CRITICAL RADIUS OF AN AXIAL Ge/Si WIRE

Result
A Ge segment on a Si wire of the same radius r stores a misfit energy that saturates with segment height h. The energy gained by one interfacial dislocation saturates too. Below a radius r_c the gain stays smaller than the cost of the dislocation line at every h. Above r_c there is a finite critical height h_c(r), which diverges as r → r_c.

1. Model

Geometry: Si fills z < 0, Ge fills 0 < z < h. Sidewalls and top are free. The axis z is [001]; x and y are any two perpendicular directions in the interface; ρ² = x² + y².

Misfit: f = a_Ge/a_Si − 1 > 0, kept to first order. Elasticity is linear.

One lateral mode per cross-section:
u_x = ε(z) x, u_y = ε(z) y, u_z = w(z).
Here ε is the strain of each material relative to its own unstrained lattice.

Energy density without shear:
(C11 + C12) ε² + 2 C12 ε w′ + ½ C11 w′².
Minimising over w′ gives w′ = −2 C12 ε/C11 and leaves M ε², with
M = C11 + C12 − 2 C12²/C11.

The shear strains are x ε′ and y ε′. They add ½ C44 ρ² ε′². Since ∫ρ² dA = πr⁴/2, the energy per unit length is
πr² [M ε² + ¼ C44 r² ε′²].

2. Coherent energy saturates

The Euler equation is ε″ = ε/ℓ², with decay length
ℓ = (r/2) √(C44/M).
Thus ℓ is proportional to r.

Let e_G be the compression of Ge and e_S the extension of Si at z = 0. Lattice matching requires e_G + e_S = f. With ε′(h) = 0 at the free top and decay into the long Si wire,
Ge: ε = −e_G cosh((h − z)/ℓ_G)/cosh(h/ℓ_G),
Si: ε = e_S exp(z/ℓ_S).

Define P = √(M C44) for each material and t = tanh(h/ℓ_G). Integration gives
U = (π/2) r³ (P_G t e_G² + P_S e_S²).
The minimum at fixed f is
e_G = f P_S/(P_G t + P_S),
U = (π/2) S f² r³, S = P_G P_S t/(P_G t + P_S).

S rises with h towards S∞ = P_G P_S/(P_G + P_S). Hence U → (π/2) S∞ f² r³.

3. One dislocation: gain and cost

Take an edge dislocation along the diameter x = 0 of the interface, with Burgers vector b along x. It forms by displacing the half-disc x > 0 of the Ge face by b relative to Si. The sign of b is chosen so that the coherent traction does positive work.

The component of that traction along b has magnitude 2 f S |x|/r. With ∫x dA = 2r³/3 over the half-disc, the gain is
R = (4/3) S f b r².

The line has length 2r. Its self-energy is modelled with isotropic constants G and ν, inner cutoff b and outer cutoff r:
D = 2r Q b² ln(r/b), Q = G/[4π(1 − ν)].
The outer cutoff is held at r for every h; this is a premise of the model.

By superposition, the dislocated state has energy U + D − R. The criterion compares this state with the coherent one: the coherent state is lower when R < D. The radius is restricted to r > e b, with e the base of natural logarithms.

4. Critical radius

Put S = S∞ and R = D:
r_c = κ b ln(r_c/b), κ = 3Q/(2 f S∞).

The function x/ln x rises for x > e, from e to infinity. For κ > e there is therefore one root with r_c > e b:
r_c = −κ b W₋₁(−1/κ),
where W₋₁ is the lower real branch of the Lambert function.

For e b < r < r_c, R < D at S∞. Since S < S∞ at finite h, R < D holds at every h.

5. Critical height

For r > r_c define
g = (r_c/r) ln(r/b)/ln(r_c/b), q = P_G/P_S.
Then 0 < g < 1, and R = D means S = g S∞. Solving for t,
t = g/[1 + q(1 − g)],
h_c = (ℓ_G/2) ln{[1 + g + q(1 − g)]/[(1 + q)(1 − g)]}.

Near r_c, with L = ln(r_c/b),
1 − g ≈ (1 − 1/L)(r − r_c)/r_c,
h_c ≈ (ℓ_G/2) ln{2 r_c/[(1 + q)(1 − 1/L)(r − r_c)]}.
The divergence is logarithmic.

6. Numbers

Compiled elastic constants in GPa (C11, C12, C44):
Ge: 129, 48, 67 (Råsander 2015)
Si: 165.64, 63.94, 79.51 (Oses 2018)

Assumed model parameters: f = 0.04, b = 0.4 nm, G = 60 GPa, ν = 0.25. The radii and heights below belong to this model.

M_G = 141 GPa, M_S = 180 GPa
P_G = 97.3 GPa, P_S = 120 GPa
S∞ = 53.7 GPa, Q = 6.37 GPa
ℓ_G/r = 0.344

At h = r the coherent energy has reached 99.7 % of its limit.

κ = 4.45, which exceeds e, and
r_c = 4.17 nm.

Below the threshold, at r = 0.8 r_c, the line costs D = 90.0 eV. The largest gain, for h → ∞, is R = 79.6 eV. The coherent state is lower at any length.

Above the threshold:
r/r_c = 1.001: h_c = 5.44 nm
r/r_c = 1.01: h_c = 3.82 nm
r/r_c = 1.1: h_c = 2.38 nm
r/r_c = 1.5: h_c = 1.72 nm

At r/r_c = 1.001 the logarithmic form gives 5.44 nm.

The plot below shows h_c against r/r_c from the full result and from the logarithmic form, with the elastic constants above and f = 0.04, b = 0.4 nm, G = 60 GPa and ν = 0.25 held fixed. The two curves merge in the steep rise towards r_c. Farther from the threshold the logarithmic form falls below the full result.

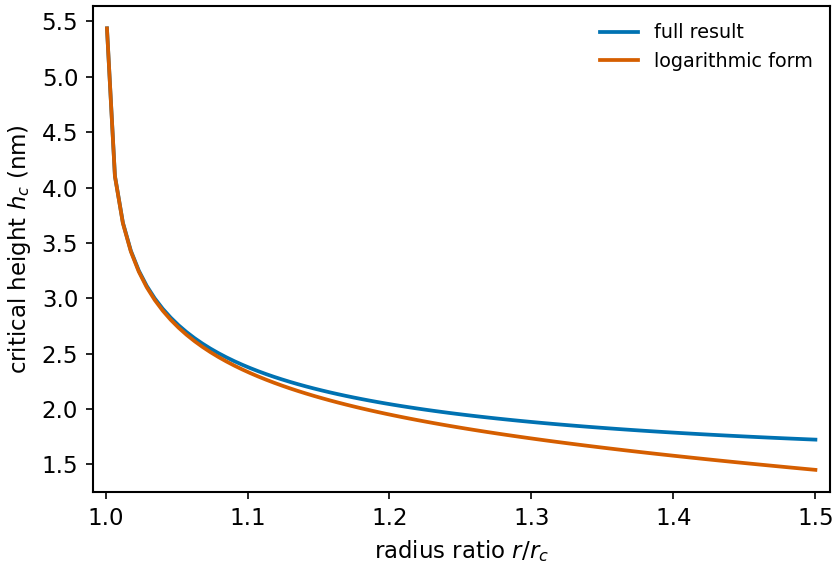

7. Comparison with the general statement

Linear elasticity contains no length of its own. For a coherent wire, stress is therefore f times a function of position/r and h/r. Integrating energy density over volume, and traction times b over the cut, gives
U = f² r³ Ψ(h/r), R = f b r² Φ(h/r).

Suppose Φ rises to a finite limit Φ∞ without reaching it at finite h, and keep D as above. Then
r_c = [2Q/Φ∞] (b/f) ln(r_c/b).
For r just above r_c, R = D requires Φ close to Φ∞, so h_c/r → ∞ as r → r_c.

The one-mode wire realises each part:
Ψ = (π/2) S, Φ = (4/3) S, Φ∞ = (4/3) S∞.
The constant in front of (b/f) ln(r_c/b) is 3Q/(2S∞) = 0.178.

The logarithm makes r_c vary faster than 1/f. With the assumed misfit lowered to 0.02 and all else unchanged, r_c becomes 12.1 nm. Halving f multiplies r_c by 2.91, which is more than 2.